\section{Static spin susceptibility of the free Rashba gas}

Rashba spin--orbit coupling locks the spin of an electron to the direction that lies in the plane of motion and is perpendicular to the wave vector. A weak magnetic field can then magnetize the gas in two ways: it can move electrons between states at the Fermi level, and it can tilt the spins of states that remain occupied. We calculate both contributions. When both spin branches are occupied, their sum is the Pauli susceptibility for every direction of the field and every strength of the coupling. Below a critical density the response is anisotropic and depends on the coupling.

\subsection{Model and conventions}

The derivation rests on four premises.
\begin{enumerate}
\item The electrons move in the $xy$ plane, in one parabolic band of mass $m>0$, with a Rashba term linear in the wave vector and of strength $\alpha>0$.
\item They do not interact, and there is no disorder.
\item The gas is in equilibrium at zero temperature, in the thermodynamic limit, at a fixed areal density $n>0$.
\item A static, uniform field $\mathbf B$ couples to the magnetic moment $\mu\boldsymbol\sigma$, where $\boldsymbol\sigma$ is the vector of Pauli matrices. The model contains no coupling of the field to the orbital motion.
\end{enumerate}
For an electron with an isotropic $g$ factor, $\mu=-g\mu_B/2$. The sign of $\mu$ drops out of the susceptibility. With the Zeeman energy $\mathbf b=\mu\mathbf B$, the one-particle Hamiltonian is
\begin{equation}
H=\frac{\hbar^2k^2}{2m}+\alpha\,(\sigma_xk_y-\sigma_yk_x)-\mathbf b\cdot\boldsymbol\sigma
 =\frac{\hbar^2k^2}{2m}+\mathbf d\cdot\boldsymbol\sigma .
\label{eq:ras-H}
\end{equation}
In polar coordinates, $\mathbf k=k(\cos\phi,\sin\phi)$, the vector $\mathbf d$ is
\begin{equation}
\mathbf d=\alpha k\,\hat{\mathbf e}-\mathbf b,
\qquad
\hat{\mathbf e}=(\sin\phi,\,-\cos\phi,\,0).
\label{eq:ras-d}
\end{equation}
The matrix $\mathbf d\cdot\boldsymbol\sigma$ is traceless and its square is $|\mathbf d|^2$ times the unit matrix, so its eigenvalues are $\pm|\mathbf d|$. The energies of the two branches $s=\pm1$ and the projectors on their eigenstates are therefore
\begin{equation}
E_s=\frac{\hbar^2k^2}{2m}+s|\mathbf d|,
\qquad
P_s=\frac12\left(1+s\,\hat{\mathbf d}\cdot\boldsymbol\sigma\right),
\label{eq:ras-E}
\end{equation}
with $\hat{\mathbf d}=\mathbf d/|\mathbf d|$. From $\mathrm{tr}\,\sigma_i\sigma_j=2\delta_{ij}$, the expectation value of $\boldsymbol\sigma$ in branch $s$ is $\mathrm{tr}(P_s\boldsymbol\sigma)=s\,\hat{\mathbf d}$.

At zero temperature a state has the occupation $f_s=\theta(E_F-E_s)$, where $\theta$ is the step function and the Fermi energy $E_F$ is measured from the zero-field energy at $k=0$. The density and the magnetic moment per unit area are
\begin{equation}
n=\int\!\frac{d^2k}{(2\pi)^2}\sum_s f_s ,
\qquad
\mathbf M=\mu\int\!\frac{d^2k}{(2\pi)^2}\sum_s s\,f_s\,\hat{\mathbf d}.
\label{eq:ras-M}
\end{equation}
A wave vector at which both branches are occupied contributes nothing to $\mathbf M$, because its two spins are opposite. We define the spin susceptibility per unit area by
\begin{equation}
\chi_{ij}=\left.\frac{\partial M_i}{\partial B_j}\right|_{n,\ \mathbf B=0}.
\label{eq:ras-def}
\end{equation}
In SI units $\mu_0\chi_{ij}$ is then a length.

The reference value is that of the gas with $\alpha=0$. Each spin direction then has the constant density of states $D_0/2$ per unit area, and the field lowers one band and raises the other by $|\mathbf b|$. While both are occupied, their populations differ by $D_0|\mathbf b|$, which gives the Pauli susceptibility
\begin{equation}
\chi_P=\mu^2D_0,
\qquad
D_0=\frac{m}{\pi\hbar^2}.
\label{eq:ras-pauli}
\end{equation}

\subsection{The Fermi sea at zero field}

For $\mathbf b=0$ we have $|\mathbf d|=\alpha k$. Completing the square in Eq.~\eqref{eq:ras-E} gives
\begin{equation}
E_s=\frac{\hbar^2k^2}{2m}+s\alpha k=\frac{\hbar^2}{2m}(k+sk_R)^2-E_R ,
\label{eq:ras-E0}
\end{equation}
where
\begin{equation}
k_R=\frac{m\alpha}{\hbar^2},
\qquad
E_R=\frac{\hbar^2k_R^2}{2m}=\frac{\alpha k_R}{2}.
\label{eq:ras-scales}
\end{equation}
The branches touch at $k=0$ with energy zero, and the lower branch has its minimum $-E_R$ on the circle $k=k_R$. We parametrize the Fermi energy by a wave number $K>0$,
\begin{equation}
E_F=\frac{\hbar^2}{2m}\left(K^2-k_R^2\right),
\label{eq:ras-K}
\end{equation}
so that a state is occupied when $|k+sk_R|<K$. There are two regimes.

For $K>k_R$, that is $E_F>0$, the upper branch fills the disc $k<K-k_R$ and the lower branch fills the disc $k<K+k_R$. A disc of radius $k$ holds $k^2/4\pi$ states of one branch per unit area, so
\begin{equation}
n=\frac{(K-k_R)^2+(K+k_R)^2}{4\pi}=\frac{K^2+k_R^2}{2\pi}=D_0\,(E_F+2E_R).
\label{eq:ras-nhigh}
\end{equation}
For $K<k_R$, that is $-E_R<E_F<0$, the upper branch is empty and the lower branch fills the annulus $k_R-K<k<k_R+K$. Then
\begin{equation}
n=\frac{(k_R+K)^2-(k_R-K)^2}{4\pi}=\frac{k_RK}{\pi}.
\label{eq:ras-nlow}
\end{equation}
The regimes meet at $K=k_R$, where both expressions give the critical density
\begin{equation}
n_c=\frac{k_R^2}{\pi}=\frac{m^2\alpha^2}{\pi\hbar^4}=2D_0E_R .
\label{eq:ras-nc}
\end{equation}
Below it, $K/k_R=n/n_c$ and $E_F=E_R\,(n^2/n_c^2-1)$.

The two regimes can be treated together. In each there are two Fermi circles, of radii
\begin{equation}
k_1=|K-k_R|,
\qquad
k_2=K+k_R ,
\label{eq:ras-k12}
\end{equation}
and the wave vectors between them are singly occupied: $f_--f_+$ equals one for $k_1<k<k_2$ and zero elsewhere. The inner disc is doubly occupied for $n>n_c$ and empty for $n<n_c$. With the abbreviation
\begin{equation}
\nu=\min\!\left(1,\frac{K}{k_R}\right)=\min\!\left(1,\frac{n}{n_c}\right),
\label{eq:ras-nu}
\end{equation}
the difference and the sum of the radii are
\begin{equation}
k_2-k_1=2\min(K,k_R)=2\nu k_R,
\qquad
k_2+k_1=2\max(K,k_R)=\frac{2K}{\nu}.
\label{eq:ras-sumdiff}
\end{equation}

By Eq.~\eqref{eq:ras-E0}, the radial slope of the energy has the same magnitude $\hbar^2K/m$ on both circles. A circle of radius $k_i$ therefore contributes $mk_i/(2\pi\hbar^2K)$ to the density of states at the Fermi level, and the total is
\begin{equation}
D=\int\!\frac{d^2k}{(2\pi)^2}\sum_s\delta(E_F-E_s)
 =\frac{m\,(k_1+k_2)}{2\pi\hbar^2K}=\frac{D_0}{\nu}.
\label{eq:ras-dos}
\end{equation}
Finally, $\mathbf M=0$ at zero field, because the occupations do not depend on $\phi$ and $\hat{\mathbf e}$ averages to zero.

\subsection{Linear response}

We take $n\neq n_c$, so that $k_1>0$. On the singly occupied annulus and its boundaries we then have $\alpha k\geq\alpha k_1>0$, and the integrand for $\mathbf M$ in Eq.~\eqref{eq:ras-M} can be expanded in $\mathbf b$. The neighbourhood of $k=0$, where the expansion of $\hat{\mathbf d}$ is singular, remains doubly occupied or empty in a sufficiently weak field and does not contribute.

The derivative in Eq.~\eqref{eq:ras-def} is taken at fixed density, but it may be evaluated at fixed Fermi energy. To see this, note that reversing both $\mathbf k$ and $\mathbf b$ reverses $\mathbf d$ and leaves $E_s$ unchanged. The density at given $E_F$ is thus an even function of $\mathbf b$. It is smooth near $\mathbf b=0$, since the Fermi circles have nonzero radii and the slope of the energy on them is nonzero, and so it has no linear term. Because $\partial n/\partial E_F=D>0$, the shift of $E_F$ needed to keep $n$ fixed has no linear term either.

To first order in $\mathbf b$, Eq.~\eqref{eq:ras-d} gives
\begin{equation}
|\mathbf d|=\alpha k-\hat{\mathbf e}\cdot\mathbf b,
\qquad
\hat{\mathbf d}=\hat{\mathbf e}-\frac{\mathbf b-\hat{\mathbf e}\,(\hat{\mathbf e}\cdot\mathbf b)}{\alpha k}.
\label{eq:ras-expand}
\end{equation}
The component of $\mathbf b$ along $\hat{\mathbf e}$ shifts the energies, and the component perpendicular to $\hat{\mathbf e}$ rotates the spins. The energy shift $\delta E_s=-s\,\hat{\mathbf e}\cdot\mathbf b$ changes the occupations by
\begin{equation}
\delta f_s=-\delta(E_F-E_s)\,\delta E_s=s\,(\hat{\mathbf e}\cdot\mathbf b)\,\delta(E_F-E_s).
\label{eq:ras-df}
\end{equation}
We insert Eqs.~\eqref{eq:ras-expand} and \eqref{eq:ras-df} into Eq.~\eqref{eq:ras-M} and use $s^2=1$, $\sum_s sf_s=-(f_--f_+)$ and $\mathbf b=\mu\mathbf B$. The susceptibility separates into two terms, $\chi_{ij}=\chi_{ij}^{\mathrm{intra}}+\chi_{ij}^{\mathrm{inter}}$, with
\begin{equation}
\chi_{ij}^{\mathrm{intra}}=\mu^2\int\!\frac{d^2k}{(2\pi)^2}\sum_s\delta(E_F-E_s)\,\hat e_i\hat e_j
\label{eq:ras-intra}
\end{equation}
and
\begin{equation}
\chi_{ij}^{\mathrm{inter}}=\mu^2\int\!\frac{d^2k}{(2\pi)^2}\,(f_--f_+)\,\frac{\delta_{ij}-\hat e_i\hat e_j}{\alpha k}.
\label{eq:ras-inter}
\end{equation}
Energies and occupations in these integrals are those at zero field.

The names refer to the matrix elements of the spin between the zero-field eigenstates $|s\rangle$ at a given $\mathbf k$. The factor $\hat e_i\hat e_j$ in Eq.~\eqref{eq:ras-intra} is the product $\langle s|\sigma_i|s\rangle\langle s|\sigma_j|s\rangle$ of elements within one branch. For the elements between branches, we take the expectation value of $\sigma_i\sigma_j+\sigma_j\sigma_i=2\delta_{ij}$ in the state $|-\rangle$, insert $P_++P_-=1$ between the Pauli matrices, and subtract the diagonal part. This gives
\begin{equation}
\mathrm{Re}\,\langle-|\sigma_i|+\rangle\langle+|\sigma_j|-\rangle=\delta_{ij}-\hat e_i\hat e_j .
\label{eq:ras-matrix}
\end{equation}
The fraction in Eq.~\eqref{eq:ras-inter} is twice this quantity divided by the splitting $E_+-E_-=2\alpha k$. It is thus the Van Vleck term of perturbation theory, produced by the mixing of the empty upper state into the occupied lower one.

\subsection{Evaluation}

The angular and radial integrations factorize. The averages of $\sin^2\phi$ and $\cos^2\phi$ over the circle are $1/2$, that of $\sin\phi\cos\phi$ is zero, and $\hat e_z=0$. Hence
\begin{equation}
\overline{\hat e_i\hat e_j}=\mathrm{diag}\!\left(\tfrac12,\tfrac12,0\right),
\qquad
\overline{\delta_{ij}-\hat e_i\hat e_j}=\mathrm{diag}\!\left(\tfrac12,\tfrac12,1\right).
\label{eq:ras-angles}
\end{equation}
The tensor $\chi_{ij}$ is diagonal, with $\chi_{yy}=\chi_{xx}$. A field along $z$ is perpendicular to every spin and shifts no energy in first order, so $\chi_{zz}$ has no intraband part.

The radial factor of the intraband term is the density of states, Eq.~\eqref{eq:ras-dos}. In the interband term the factor $k$ of the area element cancels the $1/k$ of the energy denominator, and the integral measures the width of the annulus:
\begin{equation}
J=\int\!\frac{d^2k}{(2\pi)^2}\frac{f_--f_+}{\alpha k}
 =\frac{1}{2\pi\alpha}\int_{k_1}^{k_2}dk
 =\frac{\nu k_R}{\pi\alpha}=\nu D_0 .
\label{eq:ras-J}
\end{equation}
Here we used Eq.~\eqref{eq:ras-sumdiff} and $k_R/\alpha=m/\hbar^2$. Combining these factors with Eq.~\eqref{eq:ras-angles}, we obtain
\begin{equation}
\chi_{zz}=\mu^2J=\nu\chi_P,
\qquad
\chi_{xx}^{\mathrm{intra}}=\frac{\mu^2D}{2}=\frac{\chi_P}{2\nu},
\qquad
\chi_{xx}^{\mathrm{inter}}=\frac{\mu^2J}{2}=\frac{\nu\chi_P}{2}.
\label{eq:ras-parts}
\end{equation}

When both branches are occupied, $\nu=1$ and
\begin{equation}
\chi_{zz}=\chi_{xx}=\chi_P=\frac{\mu^2m}{\pi\hbar^2}
\qquad(n>n_c).
\label{eq:ras-high}
\end{equation}
The response is isotropic and independent of both $\alpha$ and $n$. The perpendicular component is entirely interband, while the in-plane component is half intraband and half interband. When the upper branch is empty, $\nu=n/n_c$ and
\begin{equation}
\chi_{zz}=\chi_P\,\frac{n}{n_c},
\qquad
\chi_{xx}=\frac{\chi_P}{2}\left(\frac{n_c}{n}+\frac{n}{n_c}\right)
\qquad(n<n_c).
\label{eq:ras-low}
\end{equation}
These results hold under the four premises, with the limit $\mathbf B\to0$ taken at fixed $n$ and $\alpha$.

The cancellation of $\alpha$ in Eq.~\eqref{eq:ras-high} can be traced by counting states. The annulus holds $(k_2^2-k_1^2)/4\pi=Kk_R/\pi$ unpaired electrons per unit area. A perpendicular field tilts each of their spins by the angle $|\mathbf b|/\alpha k$, and the mean of $1/k$ over the annulus is $2/(k_1+k_2)$. For $n>n_c$ this mean is $1/K$. The number of unpaired electrons is proportional to $K\alpha$ and their mean tilt to $1/(K\alpha)$, so the product depends on neither $K$ nor $\alpha$. For $n<n_c$ all electrons are unpaired and the mean of $1/k$ is $1/k_R$. Each electron then contributes on average $\mu^2/\alpha k_R$, and $\chi_{zz}=n\mu^2/2E_R$, which is Eq.~\eqref{eq:ras-low} in another form.

Both components tend to $\chi_P$ as $n$ approaches $n_c$ from either side. Below $n_c$ they depart from it in opposite directions:
\begin{equation}
\chi_{zz}-\chi_P=-(1-\nu)\,\chi_P,
\qquad
\chi_{xx}-\chi_P=\frac{(1-\nu)^2}{2\nu}\,\chi_P .
\label{eq:ras-depart}
\end{equation}
As a function of density, $\chi_{zz}$ has a kink at $n_c$, whereas $\chi_{xx}$ has a continuous slope. As $n\to0$, $\chi_{zz}$ vanishes and $\chi_{xx}$ grows as $1/n$. The growth is that of the density of states, $D=D_0\sqrt{E_R/(E_F+E_R)}$, near the circular minimum of the lower branch.

The plot below shows $\chi_{zz}$, $\chi_{xx}$ and the two parts of $\chi_{xx}$ from Eq.~\eqref{eq:ras-parts}, in units of $\chi_P$, against $n/n_c$; in these units the curves are the same for all $m$ and $\alpha$. Above $n_c$ both components equal $\chi_P$, and the intraband and interband parts each supply half of $\chi_{xx}$. As the density falls below $n_c$, the intraband part rises while the interband part falls in proportion to $\chi_{zz}$, and their kinks at $n_c$ cancel in the sum $\chi_{xx}$.

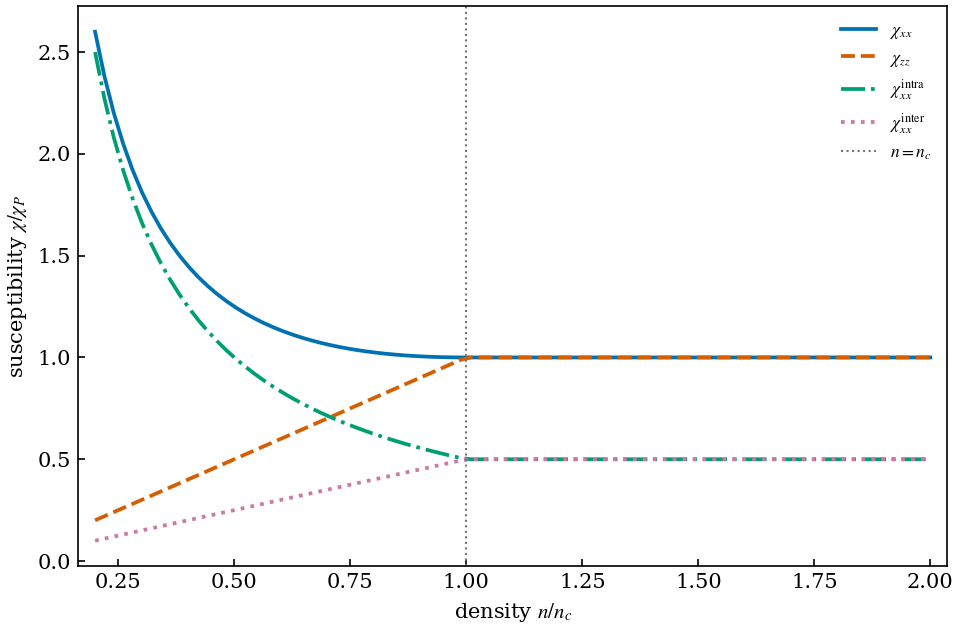

\subsection{Perpendicular field of finite strength}

For $\mathbf b=b\,\hat{\mathbf z}$ the integrals in Eq.~\eqref{eq:ras-M} can be done without expansion. This fixes the range of fields in which $M_z$ is linear, and it covers the density $n=n_c$ that was excluded above. We use the variable $u=|\mathbf d|=\sqrt{\alpha^2k^2+b^2}\geq|b|$. Since $\hbar^2/(2m\alpha^2)=1/(4E_R)$, the energies and the integration measure become
\begin{equation}
E_s=\frac{u^2-b^2}{4E_R}+su,
\qquad
\frac{k\,dk}{2\pi}=\frac{D_0}{4E_R}\,u\,du .
\label{eq:ras-u}
\end{equation}
Completing the square shows that a state is occupied when
\begin{equation}
|u+2sE_R|<W,
\qquad
W=\sqrt{4E_R^2+4E_RE_F+b^2}.
\label{eq:ras-W}
\end{equation}
The singly occupied states fill an interval $u_1<u<u_2$ with $u_2=W+2E_R$. The spin component $\hat d_z=-b/u$ cancels the factor $u$ of the measure, so that
\begin{equation}
M_z=\mu b\,D_0\,\frac{u_2-u_1}{4E_R}.
\label{eq:ras-Mz}
\end{equation}
The lower limit $u_1$ distinguishes three cases.

If $W-2E_R>|b|$, which is equivalent to $E_F>|b|$, both branches are occupied and $u_1=W-2E_R$. Then $u_2-u_1=4E_R$ and $M_z=\chi_PB_z$. The density is
\begin{equation}
n=\frac{D_0}{8E_R}\left(u_1^2+u_2^2-2b^2\right)=D_0\,(E_F+2E_R),
\label{eq:ras-nb}
\end{equation}
so the condition for this case reads $|b|<2E_R\,(n/n_c-1)$.

If $2E_R-W>|b|$, the lower branch fills an annulus with $u_1=2E_R-W$. The density is $n=D_0(u_2^2-u_1^2)/8E_R=D_0W$, whence $u_2-u_1=2W=4E_R\,n/n_c$ and $M_z=\chi_PB_z\,n/n_c$. The condition for this case reads $|b|<2E_R\,(1-n/n_c)$.

The density increases strictly with $E_F$, so each pair $(n,b)$ belongs to one case, and the two results combine into
\begin{equation}
M_z=\nu\chi_PB_z
\qquad\text{for}\qquad
|B_z|<B_*=\frac{2E_R}{|\mu|}\left|1-\frac{n}{n_c}\right| .
\label{eq:ras-linear}
\end{equation}
This confirms $\chi_{zz}$ in Eq.~\eqref{eq:ras-parts} and shows that, at fixed density, $M_z$ has no nonlinear correction below $B_*$.

In the remaining case, $|B_z|\geq B_*$, the upper branch is empty and the lower branch fills a disc, of radius $\sqrt{4\pi n}$. Then $u_1=|b|$ and $u_2^2=4\pi\alpha^2n+b^2=16E_R^2\,n/n_c+b^2$, which gives
\begin{equation}
M_z=\frac{\chi_PB_z}{4E_R}\left(\sqrt{16E_R^2\,\frac{n}{n_c}+b^2}-|b|\right).
\label{eq:ras-disc}
\end{equation}
At $|B_z|=B_*$ the square root equals $2E_R(1+n/n_c)$, and Eq.~\eqref{eq:ras-disc} joins Eq.~\eqref{eq:ras-linear} continuously. For $|b|\to\infty$ it tends to full polarization, $|M_z|=|\mu|n$. At $n=n_c$ we have $B_*=0$, and the slope of Eq.~\eqref{eq:ras-disc} at zero field gives $\chi_{zz}=\chi_P$ at the critical density itself.

\subsection{Illustration: a model of the LaAlO$_3$/SrTiO$_3$ interface}

We represent the electron gas at a (001) LaAlO$_3$/SrTiO$_3$ interface by a single band obeying the four premises, with the assumed parameters $m=2\,m_e$, $\alpha=5$~meV\,nm and $g=2$. The numbers that follow are properties of this model. To express them per interface cell of area $a^2$, we use the compiled room-temperature lattice constant of cubic SrTiO$_3$, $a=3.905$~\AA{} (Zhang 2017).

Equations~\eqref{eq:ras-scales} and \eqref{eq:ras-nc} give $k_R=0.131$~nm$^{-1}$, $E_R=0.328$~meV and $n_c=0.00548$~nm$^{-2}$, which is $8.36 \times 10^{-4}$ electrons per cell. From Eq.~\eqref{eq:ras-pauli}, $D_0=8.35$~eV$^{-1}$\,nm$^{-2}$ and $\mu_0\chi_P=5.64 \times 10^{-15}$~m. The table compares two densities, one on each side of $n_c$, by means of Eqs.~\eqref{eq:ras-parts} and \eqref{eq:ras-linear}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Both branches occupied & Upper branch empty \\
\hline
$n$ (nm$^{-2}$) & $0.2$ & $0.002$ \\
$na^2$ & $0.0305$ & $3.05 \times 10^{-4}$ \\
$n/n_c$ & $36.5$ & $0.365$ \\
$E_F$ (meV) & $23.3$ & $-0.284$ \\
$\chi_{zz}/\chi_P$ & $1.000$ & $0.365$ \\
$\chi_{xx}^{\mathrm{intra}}/\chi_P$ & $0.500$ & $1.371$ \\
$\chi_{xx}^{\mathrm{inter}}/\chi_P$ & $0.500$ & $0.182$ \\
$\chi_{xx}/\chi_P$ & $1.000$ & $1.553$ \\
$B_*$ (T) & $402$ & $7.20$ \\
\hline
\end{tabular}
\end{center}

A perpendicular field of $1$~T is below $B_*$ at both densities, so Eq.~\eqref{eq:ras-linear} applies. It induces a spin moment of $7.37 \times 10^{-5}\,\mu_B$ per cell at the higher density and $2.69 \times 10^{-5}\,\mu_B$ per cell at the lower one. The corresponding spin polarizations $|M_z|/(|\mu|n)$ are $0.00242$ and $0.0882$. At the higher density the spin susceptibility of the model is the same as that of a gas without spin--orbit coupling. At the lower density the coupling makes it anisotropic, with $\chi_{xx}/\chi_{zz}=4.26$.